\section{Predeposition through a surface-exchange barrier}

\subsection*{Premises and conventions}

Zinc enters a GaAs crystal from a vapour source. The crystal occupies $x>0$, its surface stays at $x=0$, and it is treated as semi-infinite. $C(x,t)$ is the number of dissolved zinc atoms per volume, and a flux is positive when it points into the crystal. The dilute model rests on three premises.

\begin{enumerate}
\item Transport is by diffusion with a constant coefficient $D>0$, without drift or reaction:
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad x>0,\ t>0. \label{eq:diff}
\end{equation}
\item The source is steady, and the net flux through the surface is linear in the departure from equilibrium:
\begin{equation}
-D\,\frac{\partial C}{\partial x}\bigg|_{x=0}=k\,[C_{\rm eq}-C(0,t)],\qquad k>0. \label{eq:robin}
\end{equation}
Here $C_{\rm eq}$ is the concentration in the solid at which the net exchange vanishes, and $k$ is a velocity.
\item The crystal starts without zinc: as $t\to0$, $C(x,t)\to0$ for each $x>0$ and $\int_0^\infty C^2\,dx\to0$. For $t>0$, $C$ and its derivatives decay fast enough as $x\to\infty$ for the integrals below to exist and for the boundary terms there to vanish.
\end{enumerate}

Two lengths appear, $s=\sqrt{Dt}$ and $1/h$, where $h=k/D$.

\subsection*{Uniqueness}

Let $v$ be the difference of two solutions. It obeys \eqref{eq:diff}, and subtracting the two surface conditions gives $D\,v_x(0,t)=k\,v(0,t)$. Multiplication of the diffusion equation by $v$ and integration by parts yield
\begin{equation}
\frac12\frac{d}{dt}\int_0^\infty v^2\,dx=-k\,v(0,t)^2-D\int_0^\infty v_x^2\,dx\le 0 .
\end{equation}
The integral of $v^2$ is non-negative, tends to zero as $t\to0$ and cannot grow. Hence $v=0$, and any function that meets the premises is the solution.

\subsection*{Construction of the profile}

Division of \eqref{eq:robin} by $k$ turns the surface condition into
\begin{equation}
\left(C-\frac1h\frac{\partial C}{\partial x}\right)_{x=0}=C_{\rm eq}.
\end{equation}
This suggests finding $C$ from a function $w$ that has the fixed surface value $C_{\rm eq}$, through
\begin{equation}
C-\frac1h\frac{\partial C}{\partial x}=w,\qquad w(x,t)=C_{\rm eq}\,\mathrm{erfc}\!\left(\frac{x}{2s}\right). \label{eq:w}
\end{equation}
The function $w$ solves the diffusion equation. With $\eta=x/(2s)$, direct differentiation gives
\begin{equation}
\frac{\partial w}{\partial t}=\frac{C_{\rm eq}\,\eta\,e^{-\eta^2}}{\sqrt\pi\,t},\qquad
D\frac{\partial^2 w}{\partial x^2}=D\,\frac{C_{\rm eq}\,\eta\,e^{-\eta^2}}{\sqrt\pi\,s^2}=\frac{\partial w}{\partial t}.
\end{equation}

Multiplied by $-h\,e^{-hx}$, the first relation in \eqref{eq:w} reads $\partial_x(e^{-hx}C)=-h\,e^{-hx}w$. Integration from $x$ to infinity, where $e^{-hx}C$ vanishes, gives
\begin{equation}
C(x,t)=h\int_x^\infty e^{-h(y-x)}w(y,t)\,dy=h\int_0^\infty e^{-h\xi}\,w(x+\xi,t)\,d\xi. \label{eq:average}
\end{equation}

This function meets every premise:
\begin{itemize}
\item It is a superposition of shifted solutions $w(x+\xi,t)$ with constant weights, so it solves \eqref{eq:diff}. The Gaussian decay of the derivatives of $w$ permits differentiation under the integral for $t>0$.
\item It satisfies \eqref{eq:w}, and $w(0,t)=C_{\rm eq}$, so it satisfies \eqref{eq:robin}.
\item The weights $h\,e^{-h\xi}$ integrate to one and $w$ falls with depth, so $0\le C\le w$. As $t\to0$, $w\to0$ at each $x>0$, and $\int_0^\infty w^2dx$ is proportional to $s$. Both parts of the initial condition follow.
\item The bound $C\le w$ gives the decay at large $x$, and \eqref{eq:w} passes it on to the derivatives.
\end{itemize}

To evaluate the integral, integrate the first form of \eqref{eq:average} by parts, with $\partial_y\,\mathrm{erfc}(y/2s)=-e^{-y^2/4s^2}/(s\sqrt\pi)$:
\begin{equation}
\frac{C}{C_{\rm eq}}=\mathrm{erfc}\!\left(\frac{x}{2s}\right)-\frac{e^{hx}}{s\sqrt\pi}\int_x^\infty e^{-hy-y^2/4s^2}\,dy .
\end{equation}
Completing the square gives
\begin{equation}
hy+\frac{y^2}{4s^2}=\left(\frac{y}{2s}+hs\right)^2-h^2s^2 .
\end{equation}
With $z=y/(2s)+hs$ and $dy=2s\,dz$, the remaining integral becomes a complementary error function, and
\begin{equation}
\boxed{\;C(x,t)=C_{\rm eq}\left[\mathrm{erfc}\!\left(\frac{x}{2s}\right)-e^{hx+h^2s^2}\,\mathrm{erfc}\!\left(\frac{x}{2s}+hs\right)\right]\;} \label{eq:profile}
\end{equation}

\subsection*{Dose}

Define $u=hs$ and $E(u)=e^{u^2}\mathrm{erfc}(u)$. At $x=0$ the profile gives $C(0,t)=C_{\rm eq}[1-E(u)]$. The dose $Q(t)=\int_0^\infty C\,dx$ changes by the surface flux:
\begin{equation}
\frac{dQ}{dt}=-D\,\frac{\partial C}{\partial x}\bigg|_{x=0}=k\,C_{\rm eq}\,E(u). \label{eq:rate}
\end{equation}
Since $C\le w$, $Q\le 2C_{\rm eq}s/\sqrt\pi$, so $Q(0)=0$. Let $v$ now denote the value of $hs$ at an intermediate time $t'$. Then $t'=v^2/(h^2D)$ and $k\,dt'=2v\,dv/h$, so
\begin{equation}
Q=\frac{C_{\rm eq}}{h}\int_0^{u}2v\,E(v)\,dv .
\end{equation}
The derivative $E'(v)=2vE(v)-2/\sqrt\pi$ supplies the antiderivative $E(v)+2v/\sqrt\pi$. With $E(0)=1$,
\begin{equation}
\boxed{\;Q(t)=\frac{2C_{\rm eq}s}{\sqrt\pi}-\frac{C_{\rm eq}}{h}\left[1-e^{h^2s^2}\mathrm{erfc}(hs)\right]\;} \label{eq:dose}
\end{equation}
The first term is the dose for a surface held at $C_{\rm eq}$. The second is the deficit caused by the barrier.

\subsection*{The two limits}

Substituting $z=u+q$ in the integral for $\mathrm{erfc}(u)$ gives
\begin{equation}
E(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-q^2-2uq}\,dq .
\end{equation}
From $1-2uq\le e^{-2uq}\le1$ it follows that $1-2u/\sqrt\pi\le E(u)\le1$. From $e^{-q^2}\le1$ it follows that $0<E(u)\le1/(\sqrt\pi\,u)$ for $u>0$.

\emph{Short times.} Insert the first pair of bounds into \eqref{eq:rate} and integrate. The time average of $hs$ from 0 to $t$ is $\tfrac23u$, so
\begin{equation}
k\,C_{\rm eq}t\left(1-\frac{4hs}{3\sqrt\pi}\right)\le Q\le k\,C_{\rm eq}t .
\end{equation}
For $hs\to0$ the dose approaches $kC_{\rm eq}t$: the exchange step sets the rate, and $D$ drops out.

\emph{Long times.} Insert the second pair into \eqref{eq:dose}:
\begin{equation}
0<Q-\left(\frac{2C_{\rm eq}s}{\sqrt\pi}-\frac{C_{\rm eq}}{h}\right)\le\frac{C_{\rm eq}}{\sqrt\pi\,h^2s}.
\end{equation}
For $hs\to\infty$ the dose approaches the fixed-surface dose less the constant $C_{\rm eq}/h$.

The leading terms $kC_{\rm eq}t$ and $2C_{\rm eq}s/\sqrt\pi$ are equal at $hs=2/\sqrt\pi$, which defines the crossover time
\begin{equation}
t_\times=\frac{4D}{\pi k^2}.
\end{equation}

\subsection*{Numerical illustration}

For the model of zinc in GaAs, take the assumed parameters $D=$ 100 nm$^2$/s, $k=$ 0.5 nm/s and $C_{\rm eq}=$ 10¹⁸ cm$^{-3}$. The results belong to this model. The barrier length is $1/h=$ 200 nm, the crossover time is $t_\times=$ 509 s, and the limiting dose deficit is $C_{\rm eq}/h=$ 2.00 × 10¹³ cm$^{-2}$. Equations \eqref{eq:profile} and \eqref{eq:dose} give the following values, with $Q_{\rm s}=kC_{\rm eq}t$ and $Q_{\rm l}=2C_{\rm eq}s/\sqrt\pi-C_{\rm eq}/h$. Doses are in cm$^{-2}$.

\begin{center}
\begin{tabular}{cccccc}
$t$ (s) & $hs$ & $C(0,t)/C_{\rm eq}$ & $Q$ & $Q_{\rm s}$ & $Q_{\rm l}$ \\
\hline
10 & 0.158 & 0.156 & 4.46 × 10¹¹ & 5.00 × 10¹¹ & −1.64 × 10¹³ \\
600 & 1.22 & 0.627 & 1.51 × 10¹³ & 3.00 × 10¹³ & 7.64 × 10¹² \\
14400 & 6 & 0.907 & 1.17 × 10¹⁴ & 7.20 × 10¹⁴ & 1.15 × 10¹⁴ \\
\end{tabular}
\end{center}

In each row $Q$ lies between $Q_{\rm l}$ and $Q_{\rm s}$, as the bounds require. The negative $Q_{\rm l}$ in the first row is the long-time expression evaluated before $t_\times$, not a dose. At 10 s the short-time form exceeds $Q$ by 12.0 percent; at 14400 s the long-time form falls below $Q$ by 1.58 percent.

Time $t$ is the variable in the plot of the dose $Q$ and the leading terms $kC_{\rm eq}t$ and $2C_{\rm eq}s/\sqrt\pi$, with $D=$ 100 nm$^2$/s, $k=$ 0.5 nm/s and $C_{\rm eq}=$ 10¹⁸ cm$^{-3}$ held fixed. The full result follows the exchange-limited line at short times and approaches the fixed-surface dose at long times. The two leading terms cross at $t_\times=$ 509 s, where $Q$ lies clearly below both.

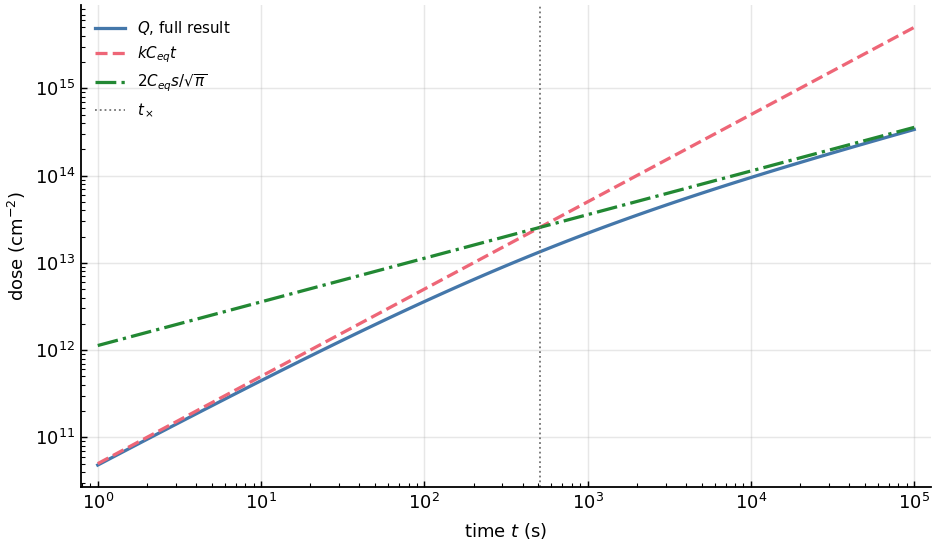

